Dear colleague,

Your double dot turns heat into electric power through one cycle of four charge states. I derive its current, efficiency and stall voltage in eight problems, from the following premises.

A conductor dot exchanges electrons with two leads, L and R, at a common temperature T. A gate dot exchanges electrons with a third reservoir at a temperature T_g > T. No electron passes between the dots. Each dot has one nondegenerate level, with occupation s = 0 or 1 for the conductor dot and n = 0 or 1 for the gate dot. The state (s,n) has the energy

E(s,n) = ε s + ε_g n + E_C s n,

where ε and ε_g are the level energies and E_C > 0 is the Coulomb repulsion between the dots.

The reservoirs have chemical potentials μ_L, μ_R and μ_g. I write e > 0 for the elementary charge and k for Boltzmann's constant, and define the bias by eV = μ_R − μ_L. The current I is e times the net number of electrons passing from L to R per unit time, so that P = IV is the power delivered to your load. The heat current J_g is positive when heat leaves the gate reservoir. The efficiency is η = P/J_g, and the Carnot efficiency is η_C = 1 − T/T_g.

I take the coupling to be weak, with ħ times each tunnel rate much less than kT, and describe the tunnelling of single electrons by a Markov master equation. With f(x) = 1/(1 + exp x), define

f_ln = f((ε + nE_C − μ_l)/kT) for l = L, R,
g_s = f((ε_g + sE_C − μ_g)/kT_g).

At gate charge n an electron enters the conductor dot from lead l at the rate Γ_ln f_ln and leaves to that lead at the rate Γ_ln(1 − f_ln). The barrier rates Γ_ln may depend on n, because the electron tunnels at the energy ε + nE_C. For the gate dot the rates in and out are γ_s g_s and γ_s(1 − g_s). The Γ_ln and γ_s do not depend on the bias, and both γ_s and the sums Γ_n = Γ_Ln + Γ_Rn are positive. No other process changes the state or carries heat between the reservoirs. All currents refer to the stationary state.

Problem 1. Show that one number K describes the stationary flow of probability among the four states, and express J_g through it.

Solution. Let p_sn be the probability of the state (s,n), and let w_n = p_0n + p_1n be the probability of gate charge n. The net rates at which electrons enter the conductor dot from lead l, and the gate dot from its reservoir, are

i_ln = Γ_ln[f_ln p_0n − (1 − f_ln)p_1n] = Γ_ln(f_ln w_n − p_1n),
j_s = γ_s[g_s p_s0 − (1 − g_s)p_s1].   (1)

With i_n = i_Ln + i_Rn the master equation reads

dp_00/dt = −i_0 − j_0,
dp_10/dt = i_0 − j_1,
dp_11/dt = i_1 + j_1,
dp_01/dt = j_0 − i_1.

The four states form a ring with positive rates in both directions, so by the Perron–Frobenius theorem the stationary state is unique and all four probabilities are positive. Setting the derivatives to zero gives

i_0 = j_1 = −i_1 = −j_0 ≡ K.   (2)

Thus K is the net rate at which the system runs through the cycle

(0,0) → (1,0) → (1,1) → (0,1) → (0,0).

An electron that leaves a reservoir removes from it a heat equal to its energy minus the chemical potential. Therefore

J_g = (ε_g − μ_g)j_0 + (ε_g + E_C − μ_g)j_1 = E_C K.   (3)

In each cycle the gate dot takes an electron while the conductor dot is full and returns it while the conductor dot is empty, and the gate reservoir loses the difference E_C.

Problem 2. Find the electric current in terms of J_g, first at arbitrary bias and then at zero bias.

Solution. Define the weighted Fermi function of the two leads,

F_n = (Γ_Ln f_Ln + Γ_Rn f_Rn)/Γ_n.

Summing (1) over the leads gives i_n = Γ_n(F_n w_n − p_1n). Use this to eliminate p_1n from i_Ln:

i_Ln = (Γ_Ln/Γ_n)i_n + Γ_Ln(f_Ln − F_n)w_n,

where f_Ln − F_n = −(Γ_Rn/Γ_n)(f_Rn − f_Ln). The current is I/e = i_L0 + i_L1. With i_0 = −i_1 = J_g/E_C from (2) and (3), it becomes

I/e = Λ J_g/E_C − Σ_n (Γ_Ln Γ_Rn/Γ_n)(f_Rn − f_Ln)w_n,   (4)

with the asymmetry

Λ = Γ_L0/Γ_0 − Γ_L1/Γ_1
  = (Γ_L0 Γ_R1 − Γ_L1 Γ_R0)/[(Γ_L0 + Γ_R0)(Γ_L1 + Γ_R1)].   (5)

For V > 0 we have f_Rn > f_Ln, so the sum in (4) is a leak from R to L that takes place at fixed gate charge. At zero bias the two Fermi functions coincide and the leak vanishes:

I = eΛ J_g/E_C at V = 0.   (6)

The ratio of your zero-bias current to the heat current is thus fixed by E_C and the four barrier rates, whatever the temperatures and the γ_s.

By (5), Λ is the probability that an electron entering at n = 0 comes from L, minus the probability that an electron leaving at n = 1 goes to L, both at zero bias. Hence abs(Λ) ≤ 1. If a change of gate charge multiplies both barrier rates by the same factor, the two probabilities are equal and Λ = 0, however unequal the barriers are. To obtain a current you need barriers whose rates depend differently on energy.

Problem 3. Determine the direction in which the cycle runs, without solving for the probabilities.

Solution. On each of the four links of the ring, K is a forward flux minus a backward flux, and each flux is a rate times the probability of the starting state. If K > 0, each forward flux exceeds its backward partner. Multiply the four inequalities. The product p_00 p_10 p_11 p_01 appears on both sides and cancels, which leaves Π₊ > Π₋ for the products of the forward and backward rates,

Π₊ = Γ_0 F_0 · γ_1 g_1 · Γ_1(1 − F_1) · γ_0(1 − g_0),
Π₋ = Γ_0(1 − F_0) · γ_1(1 − g_1) · Γ_1 F_1 · γ_0 g_0.

In the same way K < 0 gives Π₊ < Π₋, and K = 0 gives Π₊ = Π₋. So K has the sign of the affinity A = ln(Π₊/Π₋) and vanishes together with it. The prefactors Γ_n and γ_s cancel in the ratio, and the identity f(x)/(1 − f(x)) = exp(−x) gives

A = ln[F_0(1 − F_1)/(F_1(1 − F_0))] − E_C/kT_g.   (7)

At zero bias F_0 and F_1 are values of one Fermi function at energies E_C apart, so the logarithm equals E_C/kT and A = η_C E_C/kT > 0. Heat then leaves the gate reservoir, and by (6) your current has the sign of Λ.

Problem 4. For the fully asymmetric engine, Λ = 1, find the current, the efficiency, the stall voltage and the entropy production.

Solution. By (5), Λ = 1 requires Γ_R0 = Γ_L1 = 0: the conductor dot is connected to L when the gate dot is empty and to R when it is full. The case Λ = −1 follows by exchanging the leads. Both products Γ_Ln Γ_Rn vanish, so (4) has no leak, and at any bias

I/e = J_g/E_C = K.   (8)

Each cycle carries one electron from L to R and takes the heat E_C from the gate reservoir. The power is P = eVK, and for K ≠ 0

η = eV/E_C.   (9)

Now F_0 = f_L0 and F_1 = f_R1. The logarithm in (7) is

−(ε − μ_L)/kT + (ε + E_C − μ_R)/kT = (E_C − eV)/kT,

so that

A = (η_C E_C − eV)/kT.   (10)

By Problem 3 the current is positive below, zero at and negative above the stall voltage V_0 given by

eV_0 = E_C η_C.   (11)

This voltage depends neither on the level positions nor on the sizes of the nonzero rates. The device is an engine for 0 < V < V_0. As V approaches V_0, the efficiency (9) approaches η_C and the power goes to zero.

By energy conservation the leads receive the heat current J_g − P. The entropy of the dots is constant in the stationary state, so the total entropy production rate is

σ = (J_g − P)/T − J_g/T_g = kKA.

Since K and A have the same sign, σ ≥ 0, with equality at stall. For V_0 < V < E_C/e both P and J_g − P = (E_C − eV)K are negative: the device then consumes work and cools the leads.

Problem 5. Calculate K when Γ_0 = Γ_1 = Γ and γ_0 = γ_1 = γ. Then specialise to centred levels and mirror-symmetric barriers.

Solution. Introduce the mean occupations S = p_10 + p_11 and N = p_01 + p_11. Equations (1) become

i_0 = Γ[F_0(1 − N) − S + p_11],   i_1 = Γ(F_1 N − p_11),
j_0 = γ[g_0(1 − S) − N + p_11],   j_1 = γ(g_1 S − p_11).

The conditions i_0 + i_1 = 0 and j_0 + j_1 = 0 do not contain p_11:

S = F_0 − (F_0 − F_1)N,   N = g_0 − (g_0 − g_1)S.

With D = 1 − (F_0 − F_1)(g_0 − g_1) their solution is

S = [F_0 − (F_0 − F_1)g_0]/D,   N = [g_0 − (g_0 − g_1)F_0]/D.

The probability p_11 also drops out of j_1/γ − i_1/Γ = g_1 S − F_1 N, whose left side equals K(1/γ + 1/Γ) by (2). With the series rate Γ_r = Γγ/(Γ + γ) we obtain

K = Γ_r[F_0(1 − F_1)g_1(1 − g_0) − F_1(1 − F_0)g_0(1 − g_1)]/D.   (12)

By centred levels I mean that you keep ε + E_C/2 = (μ_L + μ_R)/2 and ε_g + E_C/2 = μ_g at every bias. By mirror-symmetric barriers I mean

Γ_L0 = Γ_R1 = Γ(1 + Λ)/2,   Γ_R0 = Γ_L1 = Γ(1 − Λ)/2,

which agrees with (5). These premises hold in all remaining problems. Define

t₋ = tanh[(E_C − eV)/4kT],
t₊ = tanh[(E_C + eV)/4kT],
u = tanh(E_C/4kT_g).

Since f(x) = [1 − tanh(x/2)]/2, the Fermi functions are

f_L0 = (1 + t₋)/2,   f_R1 = (1 − t₋)/2,
f_R0 = (1 + t₊)/2,   f_L1 = (1 − t₊)/2,
g_0 = (1 + u)/2,   g_1 = (1 − u)/2.

Hence F_0 = (1 + t)/2 and F_1 = (1 − t)/2, with t = [(1 + Λ)t₋ + (1 − Λ)t₊]/2. The bracket in (12) becomes (t − u)(1 − tu)/4 and D becomes 1 − tu, so

K = Γ_r(t − u)/4.   (13)

Problem 6. Find the bias V_m of maximum power for Λ = 1, and bound the efficiency there.

Solution. For Λ = 1 we have t = t₋ and

P = eVK = eV Γ_r(t₋ − u)/4.

Let primes denote derivatives with respect to V. On 0 ≤ V ≤ V_0 the argument of t₋ is positive, so K′ < 0 and K″ < 0. It follows that P″ = e(2K′ + VK″) < 0. The power vanishes at both ends of the interval and therefore has a single maximum, where P′ = 0:

t₋ − u = (eV/4kT)(1 − t₋²) at V = V_m.   (14)

The strictly concave function K lies below its tangent at V_0/2. Evaluating that tangent at V_0 gives

0 = K(V_0) < K(V_0/2) + (V_0/2)K′(V_0/2) = P′(V_0/2)/e.

The power is still rising at V_0/2, so V_m lies between V_0/2 and V_0. By (9) and (11), the efficiency at maximum power lies between η_C/2 and η_C.

Problem 7. Show that for 0 < Λ < 1 the engine stalls below V_0, and that it still draws heat when it stalls.

Solution. For both values of n we have f_Rn − f_Ln = (t₊ − t₋)/2 and Γ_Ln Γ_Rn/Γ_n = Γ(1 − Λ²)/4. Since w_0 + w_1 = 1, equation (4) becomes

I/e = ΛK − Γ(1 − Λ²)(t₊ − t₋)/8.   (15)

Insert (13) and collect terms:

8I/e = (1 + Λ)[ΛΓ_r + (1 − Λ)Γ]t₋ − (1 − Λ)[(1 + Λ)Γ − ΛΓ_r]t₊ − 2ΛΓ_r u.

Both square brackets are positive, the second because Γ_r < Γ. As V rises, t₋ falls and t₊ rises, so the current falls strictly. It is positive at V = 0 by Problem 3. At V = V_0 we have t₋ = u and t₊ > u, and therefore

8I/e = −(1 − Λ)[(1 + Λ)Γ − ΛΓ_r](t₊ − u) < 0.

The current thus has a single zero V_s, with 0 < V_s < V_0. There ΛK equals the positive leak term of (15), so J_g = E_C K > 0 while P = 0. The efficiency at stall is zero.

Problem 8. Apply the results to your GaAs double dot, with E_C = 70 μeV and leads at T = 230 mK. Assume a gate reservoir heated to T_g = 400 mK and the rates Γ = 1.0 × 10⁹ s⁻¹ and γ = 5.0 × 10⁸ s⁻¹. Compare Λ = 1 with an assumed Λ = 0.8. The results that rest on these assumed parameters are those of the four-state model.

Solution. The thermal energy of the leads is kT = 19.8 μeV. The larger of the two rates gives ħΓ/kT = 0.033, in line with the weak-coupling premise. The Carnot efficiency is η_C = 0.425, and the series rate is Γ_r = 3.33 × 10⁸ s⁻¹.

At zero bias t = tanh(E_C/4kT) = 0.708 for any Λ, and u = 0.468. Equations (13) and (3) give

K = 2.00 × 10⁷ s⁻¹,   J_g = 0.224 fW.

By (6), each femtowatt of heat drives Λ times 14.3 pA, a figure that depends on your E_C alone. The zero-bias current is 3.20 pA for Λ = 1 and 2.56 pA for Λ = 0.8.

For Λ = 1, equation (11) puts the stall at V_0 = 29.8 μV. Solving (14) gives the point of maximum power:

V_m = 15.6 μV,   I = 1.70 pA,   P = 0.0265 fW,   η = 0.223.

This efficiency lies above η_C/2 = 0.2125, as Problem 6 requires.

For Λ = 0.8, the zero of (15) is V_s = 16.5 μV, and the gate reservoir still supplies 0.132 fW at that bias. Maximising IV numerically with (15) gives

V = 8.39 μV,   I = 1.30 pA,   P = 0.0109 fW,   η = 0.0605.

The zero-bias current keeps the fraction 0.8 of its fully asymmetric value, but the maximum power keeps less than half, the fraction 0.41.

The plot below shows the current I from (15) and the heat current, expressed as eJ_g/E_C = eK from (13), against the bias, with E_C, the temperatures and the rates Γ and γ as above. For Λ = 1 the two coincide and vanish together at V_0 = 29.8 μV. For Λ = 0.8 the leak brings I to zero already at V_s = 16.5 μV, where the cycle still runs forward and draws heat from the gate reservoir.

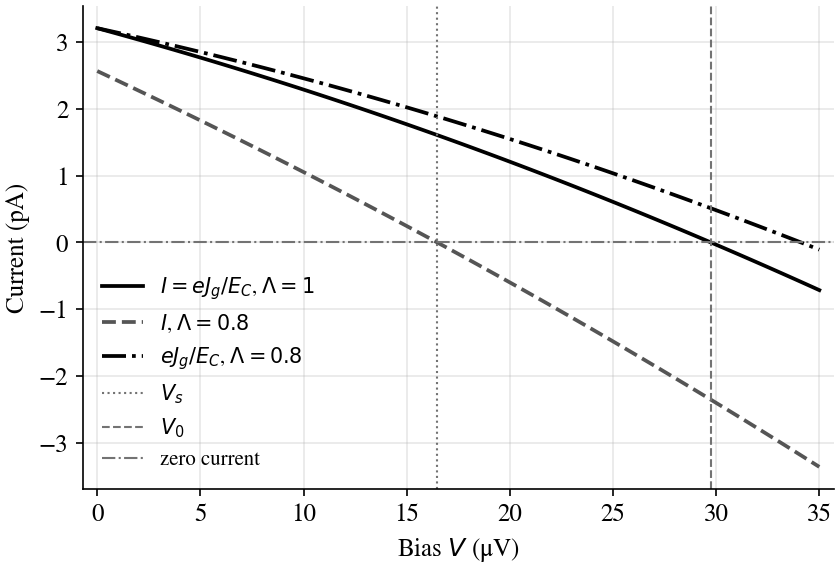

Finally, (11) lets you read the gate temperature of a fully asymmetric engine from its stall voltage, as T_g = T/(1 − eV_0/E_C). For 0 < Λ < 1 the same formula with V_s in place of V_0 gives a lower bound on T_g, because V_s < V_0. In the model with Λ = 0.8 you would read 301 mK from a reservoir that is at 400 mK.